\section*{Limited-yield product error under shared clustering}

\subsection*{Statement}

Let a die be exposed to $m$ types of killer defect with mean counts $L_1,\dots,L_m\ge 0$ per die, and let $\Lambda=\sum_i L_i$. If one gamma-distributed density factor of mean one and shape $a>0$ multiplies the means of all types, the total yield $Y$ and the limited yields $Y_i$ are
\begin{equation}
Y=\left(1+\frac{\Lambda}{a}\right)^{-a},\qquad
Y_i=\left(1+\frac{L_i}{a}\right)^{-a},
\label{eq:yields}
\end{equation}
and they satisfy
\begin{equation}
Y\ \ge\ \prod_{i=1}^{m}Y_i ,
\label{eq:ineq}
\end{equation}
with equality if and only if at most one $L_i$ is positive. The product of limited yields therefore understates the total yield whenever two or more types are present. For two types the ratio is
\begin{equation}
\frac{Y}{Y_1Y_2}=\left[1+\frac{L_1L_2}{a\,(a+L_1+L_2)}\right]^{a}.
\label{eq:ratio}
\end{equation}
The rule that recovers the total yield from the limited yields is
\begin{equation}
Y=\left[1+\sum_{i=1}^{m}\left(Y_i^{-1/a}-1\right)\right]^{-a}.
\label{eq:rule}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item A die works if and only if it carries no killer defect of any type. $N_i$ is the number of killers of type $i$ on a die.
\item The limited yield $Y_i$ is the probability that $N_i=0$, whatever the other counts are. The total yield $Y$ is the probability that all $N_i$ vanish.
\item Each die has a density factor $G$, common to all types. Given $G=g$, the counts $N_1,\dots,N_m$ are independent Poisson variables with means $gL_1,\dots,gL_m$.
\item $G$ has the gamma density
\begin{equation}
f(g)=\frac{a^a}{\Gamma(a)}\,g^{a-1}e^{-ag},\qquad g>0 .
\label{eq:density}
\end{equation}
\end{enumerate}

\subsection*{Proof of the yield formulas}

\textbf{Average of an exponential.} For $s\ge 0$, the substitution $t=(a+s)g$ gives
\begin{equation}
\begin{aligned}
E\!\left[e^{-sG}\right]
&=\frac{a^a}{\Gamma(a)}\int_0^\infty g^{a-1}e^{-(a+s)g}\,dg\\
&=\frac{a^a}{\Gamma(a)\,(a+s)^a}\int_0^\infty t^{a-1}e^{-t}\,dt
=\left(1+\frac{s}{a}\right)^{-a},
\end{aligned}
\label{eq:laplace}
\end{equation}
because the last integral is $\Gamma(a)$. At $s=0$ this confirms that $f$ is normalised. The moments follow from the same kind of integral:
\begin{equation}
E[G]=\frac{\Gamma(a+1)}{a\,\Gamma(a)}=1,\qquad
E[G^2]=\frac{\Gamma(a+2)}{a^2\,\Gamma(a)}=1+\frac1a .
\label{eq:moments}
\end{equation}
Hence $E[N_i]=L_i\,E[G]=L_i$, so that $L_i$ is indeed the mean killer count, and the variance of $G$ is $1/a$.

\textbf{Limited yield.} A Poisson variable of mean $gL_i$ is zero with probability $e^{-gL_i}$. Averaging over $G$ with $s=L_i$ in \eqref{eq:laplace} gives $Y_i$ in \eqref{eq:yields}.

\textbf{Total yield.} Given $G=g$, the counts are independent, so the probabilities of zero multiply:
\begin{equation}
P(N_1=\dots=N_m=0\mid G=g)=\prod_{i=1}^{m}e^{-gL_i}=e^{-g\Lambda}.
\label{eq:conditional}
\end{equation}
Averaging over $G$ with $s=\Lambda$ in \eqref{eq:laplace} gives $Y$ in \eqref{eq:yields}.

\subsection*{Proof of the inequality}

Put $x_i=L_i/a\ge 0$, $S_k=\sum_{i\le k}x_i$ and $P_k=\prod_{i\le k}(1+x_i)$. The claim is $P_k\ge 1+S_k$ for every $k$. It holds with equality for $k=1$. If it holds for $k$, multiplication by the positive number $1+x_{k+1}$ gives
\begin{equation}
P_{k+1}\ge(1+S_k)(1+x_{k+1})=1+S_{k+1}+S_kx_{k+1}\ge 1+S_{k+1}.
\label{eq:induction}
\end{equation}
The claim follows by induction. Since $z\mapsto z^{-a}$ decreases for $z>0$, raising $P_m\ge 1+S_m$ to the power $-a$ reverses the inequality:
\begin{equation}
\prod_{i=1}^{m}Y_i=P_m^{-a}\le(1+S_m)^{-a}=Y .
\end{equation}

\textbf{Equality.} If at most one $x_i$ is positive, both sides equal $(1+S_m)^{-a}$. If at least two are positive, let $x_{k+1}$ be the second positive one in the order of the index. Then $S_kx_{k+1}>0$, so the last inequality in \eqref{eq:induction} is strict at this step. Each later step multiplies a strict inequality by a positive factor and keeps it strict.

\subsection*{Origin and size of the error}

\textbf{Covariance.} For two types, $Y=E[e^{-GL_1}e^{-GL_2}]$ and $Y_i=E[e^{-GL_i}]$. By the definition of covariance,
\begin{equation}
Y-Y_1Y_2=\operatorname{Cov}\!\left(e^{-GL_1},e^{-GL_2}\right).
\label{eq:cov}
\end{equation}
The product error is thus the covariance of the two conditional yields, which rise and fall together because they share $G$. If premise 3 is changed so that each type has its own factor $G_i$, with all $G_i$ independent and each distributed as in \eqref{eq:density}, the average of the product factorises and the total yield equals $\prod_iY_i$.

\textbf{Two types.} From \eqref{eq:yields},
\begin{equation}
\frac{Y}{Y_1Y_2}
=\left[\frac{(1+x_1)(1+x_2)}{1+x_1+x_2}\right]^{a}
=\left[1+\frac{x_1x_2}{1+x_1+x_2}\right]^{a}.
\end{equation}
Inserting $x_i=L_i/a$ and multiplying numerator and denominator of the fraction by $a^2$ gives \eqref{eq:ratio}.

\textbf{Weak clustering.} Let $a\to\infty$ at fixed $L_i$. With $\ln(1+x)=x-x^2/2+O(x^3)$, the linear terms cancel and
\begin{equation}
\begin{aligned}
\ln\frac{Y}{\prod_iY_i}
&=a\left[\sum_i\ln\!\left(1+\frac{L_i}{a}\right)-\ln\!\left(1+\frac{\Lambda}{a}\right)\right]\\
&=\frac{\Lambda^2-\sum_iL_i^2}{2a}+O(a^{-2})
=\frac1a\sum_{i<j}L_iL_j+O(a^{-2}).
\end{aligned}
\label{eq:weak}
\end{equation}
The product rule is recovered in this limit, in which the variance $1/a$ of the shared factor vanishes.

\subsection*{Consequences for diagnosis}

\textbf{Recombination.} Solving the second formula in \eqref{eq:yields} for the mean count gives $L_i/a=Y_i^{-1/a}-1$. Summing over $i$ and inserting the result into the first formula gives \eqref{eq:rule}.

\textbf{Removal of one type.} Suppose a process change sets $L_j$ to zero and leaves the other mean counts and the distribution of $G$ unchanged. The new yield is
\begin{equation}
Y_{-j}=\left(1+\frac{\Lambda-L_j}{a}\right)^{-a},
\end{equation}
whereas the product rule predicts $Y/Y_j$. The types other than $j$ act together as one type of mean count $\Lambda-L_j$, so \eqref{eq:ratio} applies to this group and type $j$:
\begin{equation}
\frac{Y/Y_j}{Y_{-j}}=\left[1+\frac{L_j(\Lambda-L_j)}{a\,(a+\Lambda)}\right]^{a}\ge 1 .
\label{eq:removal}
\end{equation}
The product rule therefore overstates the yield after the repair whenever type $j$ and at least one other type are present.

\subsection*{Illustration: metal shorts and opens from the same particle bursts}

Consider a model metal layer in which particle bursts multiply the mean counts of shorts and opens by the same factor $G$. The assumed shape is $a=2$, and the assumed mean killer counts per die are $L_{\mathrm s}=0.6$ for shorts and $L_{\mathrm o}=0.4$ for opens. The limited yields are
\begin{equation}
\begin{aligned}
Y_{\mathrm s}&=\left(1+\frac{0.6}{2}\right)^{-2}=0.5917,\\
Y_{\mathrm o}&=\left(1+\frac{0.4}{2}\right)^{-2}=0.6944.
\end{aligned}
\end{equation}
The total yield and the product of limited yields are
\begin{equation}
Y=\left(1+\frac{0.6+0.4}{2}\right)^{-2}=0.4444,\qquad
Y_{\mathrm s}Y_{\mathrm o}=0.4109.
\end{equation}
Their ratio is $Y/(Y_{\mathrm s}Y_{\mathrm o})=1.082$, in agreement with \eqref{eq:ratio}. The relative error of the product, $Y_{\mathrm s}Y_{\mathrm o}/Y-1$, is $-7.54\,\%$.

The shape $a$ is varied in the plot of the total yield and the product of limited yields, with the mean counts held at $L_{\mathrm s}=0.6$ and $L_{\mathrm o}=0.4$. The product lies below the total yield throughout, and the gap closes as $a$ grows and both curves approach $e^{-(L_{\mathrm s}+L_{\mathrm o})}=0.368$.

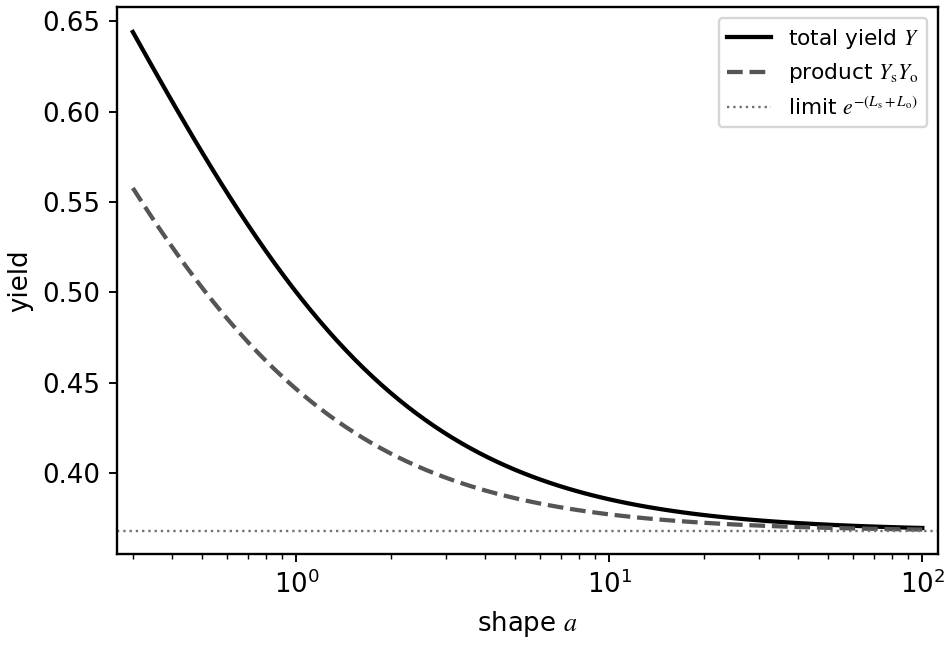

If the opens are eliminated and the bursts continue to cause shorts as before, the yield rises from $Y$ to $Y_{\mathrm s}$, a gain of $14.7$ percentage points. The product rule predicts a rise to $Y/Y_{\mathrm o}=0.6400$, a gain of $19.6$ percentage points. In this model it overstates the benefit of the repair by a factor of $1.33$.